## Worked problem: clearing residual alumina at the endpoint of a silica etch

### Statement

A planar SiO₂ film of initial thickness $d_0$ lies on an inert underlayer and is removed by thermal atomic layer etching. It carries no alumina at the start. All thicknesses are continuous variables, uniform across the surface. Each cycle of the model consists of two steps, in this order.

**Conversion.** Trimethylaluminium (TMA) is supplied for a time $t_c$ and is taken to react according to

$$3\,\mathrm{SiO_2}+4\,\mathrm{Al(CH_3)_3}\rightarrow 2\,\mathrm{Al_2O_3}+3\,\mathrm{Si(CH_3)_4}.$$

The silicon product escapes, and the alumina stays as a layer on top of the silica. TMA crosses this layer by quasi-steady diffusion with constant diffusivity $D$. Its concentration is $c_s$ just inside the outer surface and zero at the buried interface, where it reacts at once. Conversion stops when the silica is used up.

**Removal.** Fluorination by HF and ligand exchange are treated as a single step. It takes off a thickness $r$ of alumina, or the whole layer if that is thinner than $r$. It forms no alumina and attacks neither the silica nor the underlayer.

The conversion time is $t_c$ = 3 s. The following values are assumed parameters of the model, and the numerical results are the model's.

| Assumed parameter | Symbol | Value |
|---|---|---|
| Diffusivity of TMA in the layer | $D$ | 4 nm²/s |
| TMA concentration at the outer surface | $c_s$ | 0.3 nm⁻³ |
| Density of Al₂O₃ formula units | $n_A$ | 30 nm⁻³ |
| Density of SiO₂ formula units | $n_S$ | 22 nm⁻³ |
| Alumina removed per cycle | $r$ | 0.10 nm |

The *endpoint cycle*, numbered $M$, is the cycle in whose conversion step the last silica is consumed. The *extra cycles*, $N$ in number, are those needed after cycle $M$ to clear the alumina.

(a) Find the steady-state alumina thickness left after each cycle and the silica consumed per cycle.

(b) Find $N$ if the silica runs out just at the end of a steady-state conversion step. How does $N$ change if it runs out earlier in that step?

(c) Find $M$ and $N$ for $d_0$ = 10 nm and $d_0$ = 15 nm.

(d) Repeat (c) with the conversion time doubled.

### Solution

**(a) Steady state.** Let $y$ be the alumina thickness. Quasi-steady diffusion gives a linear concentration profile, so the TMA flux to the interface is $J=Dc_s/y$. Each Al₂O₃ unit requires two TMA molecules, hence

$$n_A\frac{dy}{dt}=\frac{Dc_s}{2y},\qquad\text{or}\qquad \frac{d(y^2)}{dt}=\frac{Dc_s}{n_A}.$$

A full conversion step therefore increases $y^2$ by

$$K=\frac{Dc_st_c}{n_A}=\frac{(4\ \mathrm{nm^2\,s^{-1}})(0.3\ \mathrm{nm^{-3}})(3\ \mathrm{s})}{30\ \mathrm{nm^{-3}}}=0.120\ \mathrm{nm^2}. \tag{1}$$

Three SiO₂ units are consumed for every two Al₂O₃ units formed. The thickness of silica consumed per thickness of alumina formed is thus

$$\beta=\frac{3n_A}{2n_S}=2.05.$$

Let $y_n$ be the alumina thickness after the removal step of cycle $n$, with $y_0=0$. Since $K$ exceeds $r^2$ = 0.0100 nm², a full conversion step leaves a thickness of at least $\sqrt K>r$, and the removal step takes off the full amount $r$. While the silica lasts,

$$y_n=G(y_{n-1}),\qquad G(y)=\sqrt{y^2+K}-r. \tag{2}$$

The steady state $y_*=G(y_*)$ satisfies $(y_*+r)^2=y_*^2+K$. The quadratic terms cancel, leaving

$$y_*=\frac{K-r^2}{2r}=\frac{0.120\ \mathrm{nm^2}-0.0100\ \mathrm{nm^2}}{2\,(0.10\ \mathrm{nm})}=0.550\ \mathrm{nm}. \tag{3}$$

In this state each conversion step thickens the layer from $y_*$ to $y_*+r$ = 0.650 nm. It consumes a silica thickness $\beta r$ = 0.205 nm, which is the etch per cycle.

To see that the steady state is approached, note that $G$ is increasing and $G(0)>0$, so a sequence starting at zero stays below $y_*$. The slope $G'(y)=y/\sqrt{y^2+K}$ also increases with $y$, and its largest value on $[0,y_*]$ is

$$\lambda=\frac{y_*}{y_*+r}=\frac{K-r^2}{K+r^2}=0.846.$$

By the mean value theorem, each cycle multiplies the distance from $y_*$ by at most $\lambda$. Therefore

$$0<y_*-y_n\le y_*\lambda^n. \tag{4}$$

**(b) Extra cycles.** Let $y_e$ be the alumina thickness left after the removal step of the endpoint cycle. The underlayer is inert, so later cycles form no alumina. After $k$ of them the thickness is $\max(y_e-kr,\,0)$. The smallest integer $k\ge0$ that makes this zero is

$$N=\left\lceil\frac{y_e}{r}\right\rceil, \tag{5}$$

where $\lceil x\rceil$ is the smallest integer not less than $x$.

If the silica runs out just at the end of a steady-state conversion step, that cycle is still a full one and $y_e=y_*$. Equations (3) and (5) then give, for parabolic conversion with $K>r^2$, constant $r$ and an inert underlayer,

$$\boxed{N_*=\left\lceil\frac{K-r^2}{2r^2}\right\rceil} \tag{6}$$

With the data above,

$$N_*=\left\lceil\frac{0.550\ \mathrm{nm}}{0.10\ \mathrm{nm}}\right\rceil=\lceil 5.50 \rceil=6.$$

Now suppose that the endpoint cycle starts in the steady state with a silica thickness $f\beta r$, where $0<f\le1$. Its conversion step adds $fr$ of alumina, so $y_e=\max[y_*-(1-f)r,\,0]$ and

$$N=\left\lceil\frac{y_*}{r}-1+f\right\rceil.$$

This equals $N_*$ when $f>N_*-y_*/r$ = 0.50, and $N_*-1$ otherwise.

If the steady state has not been reached, the endpoint cycle forms no more alumina than a full cycle would, so $y_e\le y_M<y_*$, with $y_M$ taken from Eq. (2). Hence $N_*$ extra cycles suffice for any initial film thickness.

**(c) The two films.** Converting the whole film produces a total alumina thickness $a=d_0/\beta$. After $n$ full cycles, a thickness $nr$ has been removed and $y_n$ remains, so $y_n+nr$ has been formed. The endpoint cycle is therefore the first $n$ for which the sequence (2) satisfies

$$y_n+nr\ge a. \tag{7}$$

Replacing $y_n$ by $y_*$ gives the candidate

$$M=\left\lceil\frac{a-y_*}{r}\right\rceil. \tag{8}$$

No earlier cycle satisfies Eq. (7), because $y_n<y_*$. By Eq. (4), cycle $M$ does satisfy it if the margin

$$\Delta=y_*+Mr-a$$

is at least $y_*\lambda^M$. The residue then follows from the alumina balance as $y_e=a-Mr$, provided this is positive.

| Quantity | $d_0$ = 10 nm | $d_0$ = 15 nm |
|---|---|---|
| $a=d_0/\beta$ | 4.889 nm | 7.333 nm |
| $(a-y_*)/r$ | 43.39 | 67.83 |
| Endpoint cycle $M$ | 44 | 68 |
| Margin $\Delta$ | 0.0611 nm | 0.0167 nm |
| Bound $y_*\lambda^M$ | 3.5 × 10⁻⁴ nm | 6.4 × 10⁻⁶ nm |
| Residue $y_e$ | 0.489 nm | 0.533 nm |
| Extra cycles $N$ | 5 | 6 |
| Total $M+N$ | 49 | 74 |

In both columns the margin exceeds the bound, which confirms the value of $M$. The thinner film needs $N_*-1$ extra cycles and the thicker one needs $N_*$. Stopping after the endpoint cycle would leave $2n_Ay_e$ aluminium atoms per unit area on the underlayer: 29.3 nm⁻² for the thinner film and 32 nm⁻² for the thicker.

**(d) Doubled conversion time.** By Eq. (1), $K$ doubles to 0.240 nm². Equations (3) and (6) give $y_*$ = 1.15 nm and $N_*$ = 12, while the steady-state etch per cycle $\beta r$ is unchanged.

Equation (8) now gives $M$ = 38 for the thinner film and $M$ = 62 for the thicker. The margins, 0.0611 nm and 0.0167 nm, again exceed their bounds, 0.0484 nm and 0.00654 nm. The residues are 1.09 nm and 1.13 nm, which require 11 and 12 extra cycles.

The totals are 49 and 74 cycles, the same as in (c). The reason appears on inserting $y_e=a-Mr$ into Eq. (5):

$$M+N=M+\left\lceil\frac{a}{r}-M\right\rceil=\left\lceil\frac{d_0}{\beta r}\right\rceil,$$

which does not contain $K$. The longer conversion step exhausts the silica 6 cycles sooner in both films, and the thicker alumina residue takes the same number of additional cycles to clear.

Each step down in $M$ is matched by a step up in $N$ as the conversion time grows, so the total stays at 74 cycles. The curves follow from Eqs. (8) and (5) for the film with $d_0$ = 15 nm, with $r$ = 0.10 nm and the other assumed parameters held fixed.

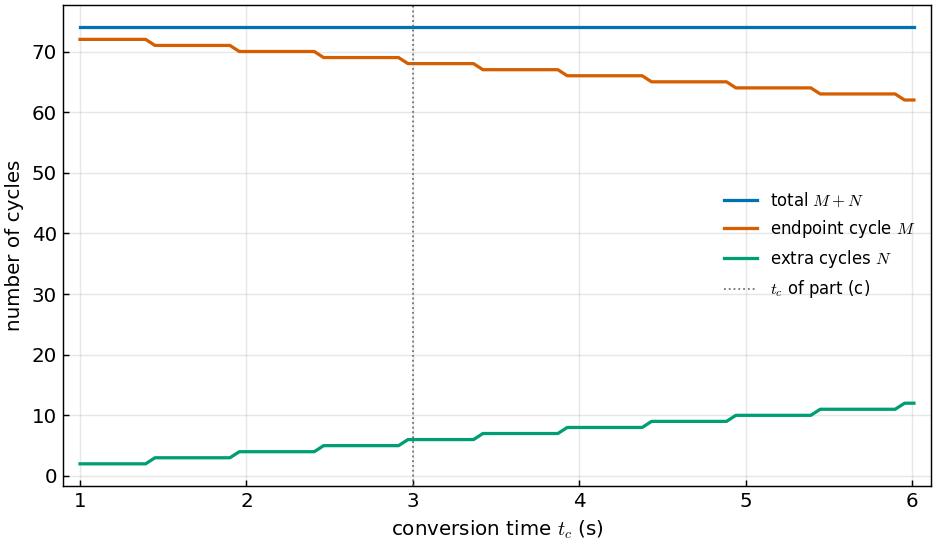

